\section*{Detailed-balance limit when one photon makes several electron--hole pairs}

Suppose a solar cell is made of PbSe quantum dots whose size sets the absorption edge at 0.7 eV, and suppose that carrier multiplication is ideal: a photon of energy $E$ makes as many electron--hole pairs as energy conservation permits. I can see that the generation term of the detailed-balance current then gets a staircase factor $m(E)$. But I have also seen the emission term written with a photon chemical potential $m\,qV$ instead of $qV$. Where does that come from, and could one simply keep $qV$? What efficiency follows at one sun, what changes if $m$ stops at 2 as in singlet fission, and what happens at full concentration when the gap is made very small?

\subsection*{Answer}

The emission term needs $m\,qV$ because the photon is in balance with $m$ pairs, each of which carries the free energy $qV$. Keeping $qV$ would break the second law, as shown below.

\subsubsection*{Premises and conventions}

\begin{enumerate}
\item The film has a reflectionless front and a perfect mirror at the back. It absorbs all light with $E\ge E_g$ and none with $E<E_g$.
\item Each pair has an energy of at least $E_g$, and pairs do not shift each other's energies. A photon of energy $E$ is exchanged for $m(E)$ pairs and for no other number.
\item The carriers are thermalised at the cell temperature $T_c$, with one chemical potential $\mu$ per pair throughout the film. Selective contacts extract them without loss, so $\mu=qV$.
\item Pairs disappear by extraction or by the reverse of absorption, in which $m$ pairs make one photon.
\item The sun is a black body at $T_s>T_c$ and fills a cone of half-angle $\theta_s$ around the surface normal. The rest of the front hemisphere is a black body at $T_c$.
\end{enumerate}

The current density $J$ counts as positive when the cell delivers power at $V>0$. Since $m$ pairs need at least the energy $mE_g$, the largest possible number is
\begin{equation}
m(E)=\left\lfloor \frac{E}{E_g}\right\rfloor .
\label{stair}
\end{equation}

\subsubsection*{Step 1: the emission law}

Take one radiation mode of photon energy $E$ with mean occupation $n$. By premise 3, a carrier state $i$ with energy $E_i$ and $N_i$ pairs has the probability $p_i\propto \exp[-(E_i-\mu N_i)/kT_c]$. Absorption leads from $i$ to a state $f$ with $E_f=E_i+E$ and $N_f=N_i+m$, so
\begin{equation}
\frac{p_f}{p_i}=e^{-y},\qquad y=\frac{E-m\mu}{kT_c}.
\end{equation}
By Fermi's golden rule, the absorption rate is proportional to $n\,p_i$ and the emission rate to $(n+1)\,p_f$. The squared matrix element is the same in both directions because the coupling is Hermitian. The ratio $p_f/p_i$ is the same for every pair of states that the mode connects, so the sum over them leaves one positive coefficient $A$. Along a ray with path length $\ell$,
\begin{equation}
\frac{dn}{d\ell}=-A\left[n-e^{-y}(1+n)\right]
=-A\left(1-e^{-y}\right)\left(n-n_0\right),\qquad
n_0=\frac{1}{e^{y}-1}.
\label{ray}
\end{equation}
For $0\le\mu<E_g$ we have $m\mu<mE_g\le E$, hence $y>0$. The net absorption coefficient $A(1-e^{-y})$ is then positive, and $n$ relaxes towards $n_0$. A film that absorbs completely therefore sends out light with
\begin{equation}
n_0(E,V)=\frac{1}{\exp\left[(E-m\,qV)/kT_c\right]-1}.
\label{planck}
\end{equation}
This is Planck's law with the photon chemical potential $m\,qV$, the equilibrium condition of the reaction photon $\rightleftharpoons m$ pairs.

\subsubsection*{Step 2: the current}

Per unit area, solid angle and energy, light of occupation $n$ carries the photon flux $2E^2n\cos\theta/(h^3c^2)$, where the 2 counts polarisations. The integral of $\cos\theta$ over the hemisphere is $\pi$, and over the solar cone it is $\pi\sin^2\theta_s$. Define
\begin{equation}
\Phi(E,T,\mu_\gamma)=\frac{2\pi}{h^3c^2}\,\frac{E^2}{e^{(E-\mu_\gamma)/kT}-1},\qquad f=\sin^2\theta_s .
\end{equation}
The incoming flux is $f\Phi(E,T_s,0)+(1-f)\Phi(E,T_c,0)$ and the outgoing flux is $\Phi(E,T_c,m\,qV)$. Every photon lost from the light field adds $m$ pairs, and every photon gained removes $m$. In the steady state the surplus pairs leave through the contacts:
\begin{equation}
J(V)=q\int_{E_g}^{\infty} m(E)\Big[f\,\Phi(E,T_s,0)+(1-f)\,\Phi(E,T_c,0)-\Phi\big(E,T_c,m(E)\,qV\big)\Big]dE .
\label{current}
\end{equation}
With $m=1$ throughout, this is the Shockley--Queisser current. The efficiency is
\begin{equation}
\eta=\max_V\frac{J(V)\,V}{f\,\sigma T_s^4},\qquad \sigma=\frac{2\pi^5k^4}{15h^3c^2}.
\end{equation}
The function $1/(e^y-1)$ is decreasing and convex for $y>0$, so emission grows with $V$ and is convex in $V$. Hence $J'<0$ and $J''\le0$, which gives $(JV)''=2J'+VJ''<0$ for $0<V<E_g/q$. The power therefore has a single maximum.

\subsubsection*{Step 3: the integrals as sums}

For $a>w$, expand the Bose factor in powers of $e^{-(x-w)}$ and integrate term by term:
\begin{equation}
G(a,w)=\int_a^\infty\frac{x^2\,dx}{e^{x-w}-1}
=\sum_{j=1}^{\infty}e^{-j(a-w)}\left(\frac{a^2}{j}+\frac{2a}{j^2}+\frac{2}{j^3}\right).
\end{equation}
Let the multiplication stop at $M$ pairs, so that $m=\min(M,\lfloor E/E_g\rfloor)$. The full staircase is $M\to\infty$. Write
\begin{equation}
s=\frac{E_g}{kT_s},\qquad \varepsilon=\frac{E_g}{kT_c},\qquad \tau=\frac{T_c}{T_s},\qquad u=\frac{qV}{E_g}.
\end{equation}
For sunlight, $m$ counts the thresholds $E_g,2E_g,\dots,ME_g$ that lie at or below $E$, so the weighted integral is a sum over thresholds:
\begin{equation}
S_M=\sum_{k=1}^{M}G(ks,0).
\end{equation}
For emission the chemical potential changes from step to step, so each step is integrated by itself:
\begin{equation}
B_M(u)=\sum_{m=1}^{M-1}m\Big[G(m\varepsilon,mu\varepsilon)-G\big((m+1)\varepsilon,mu\varepsilon\big)\Big]+M\,G(M\varepsilon,Mu\varepsilon).
\end{equation}
The last term contains the factor $e^{-M(1-u)\varepsilon}$ and vanishes for $M\to\infty$ at fixed $u<1$. Insert both sums in \eqref{current}, multiply by $V=uE_g/q$ and divide by the incident power. The constants $h$ and $c$ cancel:
\begin{equation}
\eta_M(u)=\frac{15}{\pi^4}\,s\,u\left\{S_M+\frac{\tau^3}{f}\Big[(1-f)\,B_M(0)-B_M(u)\Big]\right\}.
\label{eta}
\end{equation}

\subsubsection*{Step 4: singlet fission}

Take $M=2$. Let a photon with $E\ge2E_g$ make a singlet exciton that splits into two triplets, each of which delivers one pair. Let a partner absorber turn each photon with $E_g\le E<2E_g$ into one pair. If fission and transfer run reversibly, the singlet has twice the chemical potential of a triplet, which is $2qV$. These are the assumptions behind \eqref{eta} with $M=2$, so that formula applies.

\subsubsection*{Step 5: full concentration and a vanishing gap}

Now set $f=1$ and keep $v=qV/E_g<1$ fixed while $E_g\to0$ on the full staircase. The electrical power is
\begin{equation}
JV=v\int_{E_g}^\infty mE_g\Big[\Phi(E,T_s,0)-\Phi(E,T_c,m\,vE_g)\Big]dE .
\end{equation}
Because $E-E_g<mE_g\le E$, the product $mE_g$ tends to $E$. Also $E-mvE_g\ge(1-v)E$, so the emission integrand is bounded by a constant times $E^3/(e^{(1-v)E/kT_c}-1)$, which is integrable. Dominated convergence permits the limit under the integral. The exponent of the emission term becomes
\begin{equation}
\frac{E(1-v)}{kT_c}=\frac{E}{kT},\qquad T=\frac{T_c}{1-v}.
\end{equation}
The cell then radiates like a black body at the temperature $T$, although its carriers are at $T_c$. Since $\int_0^\infty E\,\Phi(E,T,0)\,dE=\sigma T^4$,
\begin{equation}
JV\to\left(1-\frac{T_c}{T}\right)\sigma\left(T_s^4-T^4\right),\qquad
\eta\to\left(1-\frac{T_c}{T}\right)\left(1-\frac{T^4}{T_s^4}\right).
\label{limit}
\end{equation}

The maximum over $V$ converges as well. The quantity $JE_g/q$ decreases with $v$, and its limit $\sigma(T_s^4-T^4)$ is continuous. Monotone functions that converge pointwise to a continuous limit converge uniformly on a closed interval $[0,v_1]$. Choose $v_1<1$ such that $T(v_1)>T_s$. For small enough $E_g$ the current is negative at $v_1$ and, being monotone, at all larger $v$, so no maximum hides there.

Setting the derivative of \eqref{limit} with respect to $T$ to zero gives
\begin{equation}
4T^5-3T_cT^4-T_cT_s^4=0 .
\label{opt}
\end{equation}
For $T_s=$ 6000 K and $T_c=$ 300 K the root is $T=$ 2544 K, and the limiting efficiency is 85.4 \%.

\subsubsection*{Step 6: why $qV$ alone fails}

Keep $m$ in front of the bracket, but give the emitted photons the chemical potential $qV=vE_g$. In the same limit this chemical potential goes to zero, and the cell radiates $\sigma T_c^4$ at every fixed $v<1$. It would draw the net heat
\begin{equation}
Q=\sigma\left(T_s^4-T_c^4\right)
\end{equation}
from the sun and deliver the work $vQ$. Carnot's theorem demands $v\le1-T_c/T_s$, yet nothing in this version stops $v$ from approaching 1. It therefore contradicts the second law.

With $m\,qV$ the heat drawn is $\sigma(T_s^4-T^4)$, and the fraction turned into work is $v=1-T_c/T$. Positive output requires $T<T_s$, so this fraction stays below the Carnot value.

\subsubsection*{Numerical illustration: the dot film at one sun}

Treat the PbSe dot film as a model absorber with the stated edge of 0.7 eV and the ideal staircase \eqref{stair}. The conditions are $T_s=$ 6000 K, $T_c=$ 300 K and a solar half-angle of 0.00465 rad, so $f=$ 2.16 × 10⁻⁵. The incident power density is $f\sigma T_s^4=$ 1589 W/m$^2$.

The dimensionless gaps are $s=$ 1.35 and $\varepsilon=$ 27.1, and the threshold sum is $S_\infty=$ 3.60. Maximising \eqref{eta} gives $u=$ 0.629. The operating point is then
\begin{equation}
V=\text{0.440}\ \text{V},\qquad J=\text{161}\ \text{mA/cm}^2,\qquad \eta=\text{44.6}\ \%.
\end{equation}
At this point the second step of the staircase emits 3.4 × 10⁻⁴ times the pair flux of the first.

The same formula at three further gaps, and with the multiplication stopped at one or two pairs, gives these efficiencies in per cent:

\begin{center}
\begin{tabular}{cccc}
$E_g$ (eV) & $M=1$ & $M=2$ & full staircase\\
\hline
0.5 & 14.3 & 25.7 & 42.0\\
0.7 & 21.8 & 34.7 & 44.6\\
1.0 & 28.8 & 39.6 & 43.4\\
1.3 & 31.0 & 38.0 & 39.3
\end{tabular}
\end{center}

Among these four gaps, the full staircase does best at 0.7 eV, the two-pair case at 1.0 eV and the ordinary one-pair cell at 1.3 eV. For the model dot film under this black-body sun, ideal multiplication raises the limit from 21.8 \% to 44.6 \%. Stopping at two pairs leaves 34.7 \%.

The best gap moves to lower energies as more pairs are allowed, while at wide gaps the three limits draw together. Plotted is the maximum efficiency against $E_g$ at one sun, with $T_s=$ 6000 K, $T_c=$ 300 K and a solar half-angle of 0.00465 rad. The curves keep only the first step of the emission, in its Boltzmann form, and neglect the ambient radiation; the points are the table's values from the full formula \eqref{eta}.

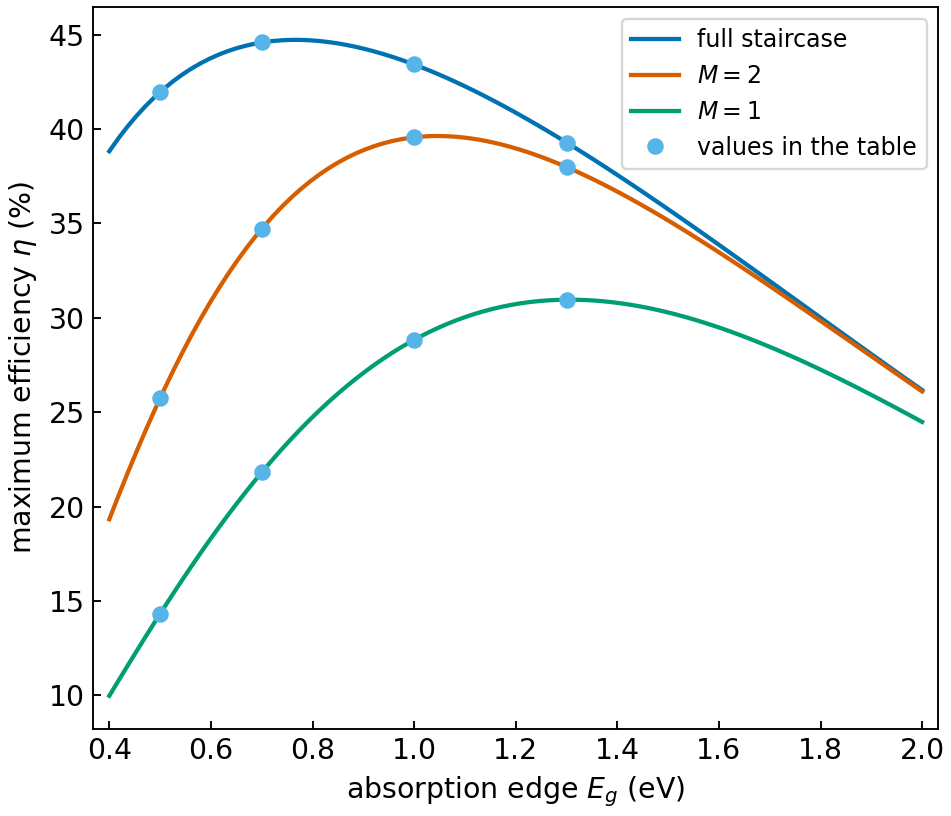

